\section{Oxide clearing temperature on a linear reflow ramp}

An oxide film of thickness $h_0$ covers a solder ball that is heated at a constant rate $\beta$. The film is removed at a speed that grows with temperature by an Arrhenius law with prefactor $k_0$ and molar activation energy $E$. The clearing temperature $T_c$ is the temperature at which the film thickness first reaches zero. For $E\gg RT_c$ and a sufficiently cold start, it obeys
\begin{equation}
h_0\simeq\frac{k_0RT_c^2}{\beta E}\,\exp\!\left(-\frac{E}{RT_c}\right),
\label{eq:main}
\end{equation}
and it rises by about $RT_c^2/E$ when $\ln\beta$ increases by one. The derivation below gives both statements with bounds on their errors.

\subsection{Premises and conventions}

Temperatures are absolute, $R$ is the molar gas constant, and $\ln\beta$ means the logarithm of $\beta$ divided by a fixed reference rate. The premises are:
\begin{enumerate}
\item The film has the same initial thickness $h_0>0$ everywhere on the ball, and no oxide grows during the ramp.
\item The film and the ball surface share one temperature, $T(t)=T_0+\beta t$, with $T_0>0$ and constant $\beta>0$.
\item While any film remains, its thickness $h$ falls at a speed $k$ that does not depend on $h$.
\item The speed is $k(T)=k_0\exp(-E/RT)$, with the same positive constants $k_0$ and $E$ over the whole ramp, including any part on which the solder is liquid.
\end{enumerate}

\subsection{Step 1: from time to temperature}

Premises 3 and 4 give, for $h>0$,
\begin{equation}
\frac{dh}{dt}=-k_0\exp\!\left(-\frac{E}{RT(t)}\right).
\label{eq:rate}
\end{equation}
The right side does not contain $h$, so the thickness removed is the time integral of the speed. Premise 2 gives $dt=dT/\beta$. Setting the removed thickness equal to $h_0$ at $T=T_c$ yields
\begin{equation}
\beta h_0=\int_{T_0}^{T_c}k_0\exp\!\left(-\frac{E}{RT}\right)dT .
\label{eq:balance}
\end{equation}
This equation has one solution $T_c>T_0$. The integrand is positive, so the right side increases strictly with its upper limit, starting from zero. The integrand is also at least $k(T_0)>0$, so the right side grows without bound and passes the value $\beta h_0$ once.

\subsection{Step 2: a dimensionless form}

Substitute $u=E/(RT)$. Then $T=E/(Ru)$ and $dT=-(E/R)\,du/u^2$. The limits become
\begin{equation}
x_0=\frac{E}{RT_0},\qquad x_c=\frac{E}{RT_c},\qquad x_c<x_0 ,
\label{eq:xdef}
\end{equation}
and the minus sign reverses their order. With the definitions
\begin{equation}
a=\frac{\beta h_0R}{k_0E},\qquad
J(x)=\int_x^\infty\frac{e^{-u}}{u^2}\,du ,
\label{eq:adef}
\end{equation}
the balance \eqref{eq:balance} becomes
\begin{equation}
a=J(x_c)-J(x_0).
\label{eq:dimless}
\end{equation}
For numerical work, integrate by parts with $1/u^2$ as the factor to be integrated:
\begin{equation}
J(x)=\frac{e^{-x}}{x}-E_1(x),\qquad E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .
\label{eq:E1}
\end{equation}

\subsection{Step 3: bounds on the integral}

For an estimate at large $x$, integrate by parts the other way, with $e^{-u}$ as the factor to be integrated:
\begin{equation}
J(x)=\frac{e^{-x}}{x^2}-2\int_x^\infty\frac{e^{-u}}{u^3}\,du .
\label{eq:parts}
\end{equation}
The last integral is positive, so $J(x)<e^{-x}/x^2$. On its range $u\ge x$, hence $1/u^3\le 1/(xu^2)$, and the integral is less than $J(x)/x$. Inserting this into \eqref{eq:parts} gives $J(x)(1+2/x)>e^{-x}/x^2$. Define the correction factor $\varphi$ by
\begin{equation}
J(x)=\frac{e^{-x}}{x^2}\,\varphi(x).
\label{eq:phidef}
\end{equation}
The two inequalities then read
\begin{equation}
\frac{x}{x+2}<\varphi(x)<1 .
\label{eq:phibounds}
\end{equation}
Both bounds tend to one as $x\to\infty$, so $\varphi(x)\to1$. This is where the condition $E\gg RT_c$, or $x_c\gg1$, enters.

\subsection{Step 4: the cold end of the ramp}

The term $J(x_0)$ in \eqref{eq:dimless} accounts for the removal that a ramp from absolute zero would have achieved below $T_0$. Measure it by the ratio
\begin{equation}
\delta=\frac{J(x_0)}{J(x_c)},\qquad 0<\delta<1 .
\label{eq:delta}
\end{equation}
The upper bound in \eqref{eq:phibounds} applied to $J(x_0)$ and the lower bound applied to $J(x_c)$ give
\begin{equation}
\delta<\frac{x_c(x_c+2)}{x_0^2}\,e^{-(x_0-x_c)} .
\label{eq:deltabound}
\end{equation}
A start is sufficiently cold when $\delta\ll1$. This is a second condition beside $x_c\gg1$: at any fixed $x_c$, however large, $J(x_0)$ tends to $J(x_c)$ as $x_0\to x_c$, and $\delta$ then tends to one.

\subsection{Step 5: the clearing equation}

Combining \eqref{eq:dimless}, \eqref{eq:phidef} and \eqref{eq:delta} gives
\begin{equation}
a=\frac{e^{-x_c}}{x_c^2}\,\varphi(x_c)(1-\delta).
\label{eq:full}
\end{equation}
Restoring the original quantities, with $(E/R)/x_c^2=RT_c^2/E$, yields
\begin{equation}
h_0=\frac{k_0RT_c^2}{\beta E}\exp\!\left(-\frac{E}{RT_c}\right)\varphi(x_c)(1-\delta).
\label{eq:fullh}
\end{equation}
No approximation has been made up to this point. When $x_c\gg1$ and $\delta\ll1$, the last two factors approach one, and \eqref{eq:main} follows.

\subsection{Step 6: solving for the temperature}

Let $T_L$ be the temperature that satisfies \eqref{eq:main} with an equality sign, and let $x_L=E/(RT_L)$. Then $x_L^2e^{x_L}=1/a$. The positive square root, divided by two, is
\begin{equation}
\frac{x_L}{2}\,e^{x_L/2}=\frac{1}{2\sqrt a}.
\label{eq:lambertprep}
\end{equation}
The Lambert function $W$ is defined for positive argument $z$ as the positive solution of $We^W=z$. Therefore
\begin{equation}
x_L=2\,W\!\left(\frac{1}{2\sqrt a}\right),\qquad
T_L=\frac{E}{2R\,W\!\left(1/(2\sqrt a)\right)} .
\label{eq:lambert}
\end{equation}

To compare $T_L$ with $T_c$, take the logarithm of \eqref{eq:full} and of $a=e^{-x_L}/x_L^2$, and subtract:
\begin{equation}
(x_L-x_c)+2\ln\frac{x_L}{x_c}=-\ln\varphi(x_c)-\ln(1-\delta).
\label{eq:compare}
\end{equation}
The right side is positive. The left side has the sign of $x_L-x_c$, so $x_L>x_c$ and $T_L<T_c$: the approximate equation places clearing too low on the ramp. Since the logarithm on the left is positive, dropping it gives an upper bound on $x_L-x_c$. With $-\ln\varphi(x_c)<\ln(1+2/x_c)<2/x_c$,
\begin{equation}
0<\frac{T_c-T_L}{T_c}=\frac{x_L-x_c}{x_L}
<\frac{1}{x_c}\left[\frac{2}{x_c}-\ln(1-\delta)\right].
\label{eq:Terror}
\end{equation}
For $\delta\to0$ the relative error of the temperature is thus below $2/x_c^2$, although the relative correction to the thickness can be of order $1/x_c$. The exponential turns a moderate error in thickness into a smaller relative error in temperature.

\subsection{Step 7: sensitivity to the heating rate}

Differentiate \eqref{eq:balance} with respect to $\ln\beta$ while $h_0$, $k_0$, $E$ and $T_0$ stay fixed. The left side reproduces itself, and the right side changes through its upper limit:
\begin{equation}
\beta h_0=k(T_c)\,\frac{dT_c}{d\ln\beta}.
\label{eq:diff}
\end{equation}
Inserting $h_0$ from \eqref{eq:fullh} cancels the exponential and the prefactor:
\begin{equation}
\frac{dT_c}{d\ln\beta}=\frac{\beta h_0}{k(T_c)}
=\frac{RT_c^2}{E}\,\varphi(x_c)(1-\delta).
\label{eq:slope}
\end{equation}
Under the two conditions the slope tends to $RT_c^2/E$. This temperature interval is the reciprocal of $d\ln k/dT=E/(RT^2)$ at $T_c$, so it measures how far the temperature must rise for the removal speed to grow appreciably.

\subsection{Step 8: a full unit step in $\ln\beta$}

A derivative describes a small change, whereas a unit increase in $\ln\beta$ multiplies the heating rate by $e$. To treat the finite step, use $dx_c=-(E/RT_c^2)\,dT_c$ in \eqref{eq:slope}:
\begin{equation}
\frac{dx_c}{d\ln\beta}=-\varphi(x_c)(1-\delta).
\label{eq:xslope}
\end{equation}
Let $x_c>1$ and $\delta$ now denote the values before the step, and let the step lower $x_c$ by $\Delta$. The right side of \eqref{eq:xslope} has magnitude below one, so $\Delta<1$. During the step, the running value of $x$ therefore stays above $x_c-1$. The bound $x/(x+2)$ increases with $x$, so $\varphi$ stays above $(x_c-1)/(x_c+1)$. As $x$ falls, $J(x)$ rises, and the running value of $\delta$ falls. Together these statements give
\begin{equation}
\Delta_{\min}<\Delta<1,\qquad
\Delta_{\min}=(1-\delta)\,\frac{x_c-1}{x_c+1}.
\label{eq:Delta}
\end{equation}
The temperature rise is
\begin{equation}
\Delta T_c=\frac{E}{R}\left(\frac{1}{x_c-\Delta}-\frac{1}{x_c}\right)
=\frac{RT_c^2}{E}\,\frac{x_c\Delta}{x_c-\Delta}.
\label{eq:step}
\end{equation}
The last fraction increases with $\Delta$, so
\begin{equation}
\frac{x_c\Delta_{\min}}{x_c-\Delta_{\min}}
<\frac{\Delta T_c}{RT_c^2/E}<\frac{x_c}{x_c-1}.
\label{eq:stepbounds}
\end{equation}
Both outer expressions tend to one for $x_c\to\infty$ and $\delta\to0$. This proves the stated rise of about $RT_c^2/E$ for a full unit of $\ln\beta$.

\subsection{Consequences}

\paragraph{Thickness and heating rate act together.} In \eqref{eq:balance}, $h_0$ and $\beta$ enter through their product. At fixed $T_0$, $k_0$ and $E$, a film $e$ times thicker therefore shifts $T_c$ as much as a ramp $e$ times faster.

\paragraph{Most of the film goes near the end.} Let $T_-$ be the temperature at which the thickness $h_0/e$ has been removed. It is also the clearing temperature of a film of initial thickness $h_0/e$. The interval from $T_-$ to $T_c$ is thus a unit step in $\ln h_0$, and \eqref{eq:stepbounds} applies to it with $T_-$ as the starting temperature. The remaining fraction $1-1/e$ of the film disappears within about $RT_-^2/E$.

\paragraph{Activation energy from several ramps.} The logarithm of \eqref{eq:fullh} can be arranged as
\begin{equation}
\ln\frac{\beta h_0E}{k_0RT_c^2}=-\frac{E}{RT_c}+\ln\!\left[\varphi(x_c)(1-\delta)\right].
\label{eq:plot}
\end{equation}
If the last term is neglected, clearing temperatures of equal films at different heating rates give a straight line of slope $-E/R$ when $\ln(\beta/T_c^2)$ is plotted against $1/T_c$, with $\beta$ and $T_c$ divided by fixed reference values.

\subsection{Illustration: laser reflow of a solder ball}

A laser heats a model solder ball at $\beta=$ 1000 K/s. The remaining inputs are assumed: starting temperature $T_0=$ 300 K, oxide thickness $h_0=$ 3 nm, activation energy $E=$ 80 kJ/mol and prefactor $k_0=$ 4 m/s. The results belong to this model and to no particular solder alloy or reducing gas.

The dimensionless load from \eqref{eq:adef} is $a=$ 7.79 × 10⁻¹¹. The Lambert formula \eqref{eq:lambert} gives $x_L=$ 17.55 and
\begin{equation}
T_L=\text{548.4 K}.
\end{equation}
Solving \eqref{eq:dimless} numerically, with $J$ from \eqref{eq:E1}, gives $x_c=$ 17.45 and
\begin{equation}
T_c=\text{551.3 K}.
\end{equation}
The approximate equation is therefore low by 2.9 K. The bound \eqref{eq:Terror} permits at most 3.6 K. The correction factor is $\varphi(x_c)=$ 0.902, and the cold-end ratio is $\delta=$ 1.4 × 10⁻⁷, so the start is sufficiently cold. Clearing occurs 251 ms after the ramp begins.

The simple estimate of the shift per unit of $\ln\beta$ is $RT_c^2/E=$ 31.6 K, while the local slope \eqref{eq:slope} is 28.5 K. Raising the heating rate by the factor $e$, to 2718 K/s, and solving \eqref{eq:dimless} again moves clearing to 581.3 K. The rise is 30.0 K, inside the interval from 29.7 K to 33.5 K set by \eqref{eq:stepbounds}.

The plot below shows the clearing temperature against the heating rate on a logarithmic axis, from the full balance \eqref{eq:dimless} and from the Lambert formula \eqref{eq:lambert}, with $T_0=$ 300 K, $h_0=$ 3 nm, $E=$ 80 kJ/mol and $k_0=$ 4 m/s held fixed. Both curves rise and steepen slightly towards fast ramps, as the slope of about $RT_c^2/E$ requires. The approximate temperature $T_L$ stays slightly below $T_c$ over the whole range.

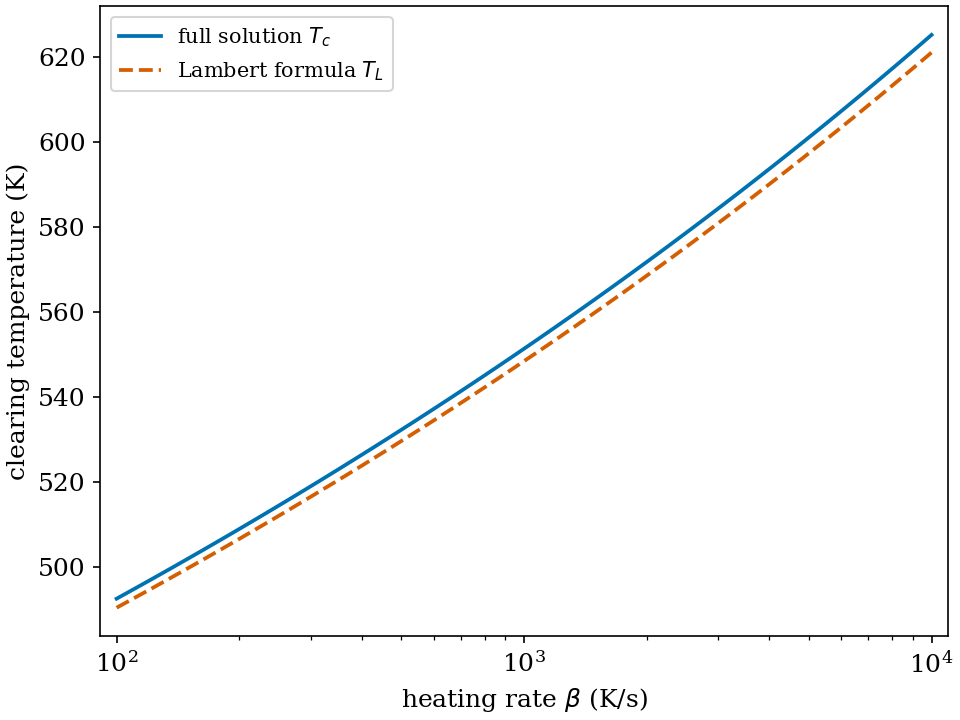

On the original ramp, the thickness $h_0/e$ has been removed at $T_-=$ 524.2 K. The remaining fraction $1-1/e$ of the oxide then disappears in the last 27.1 ms before clearing.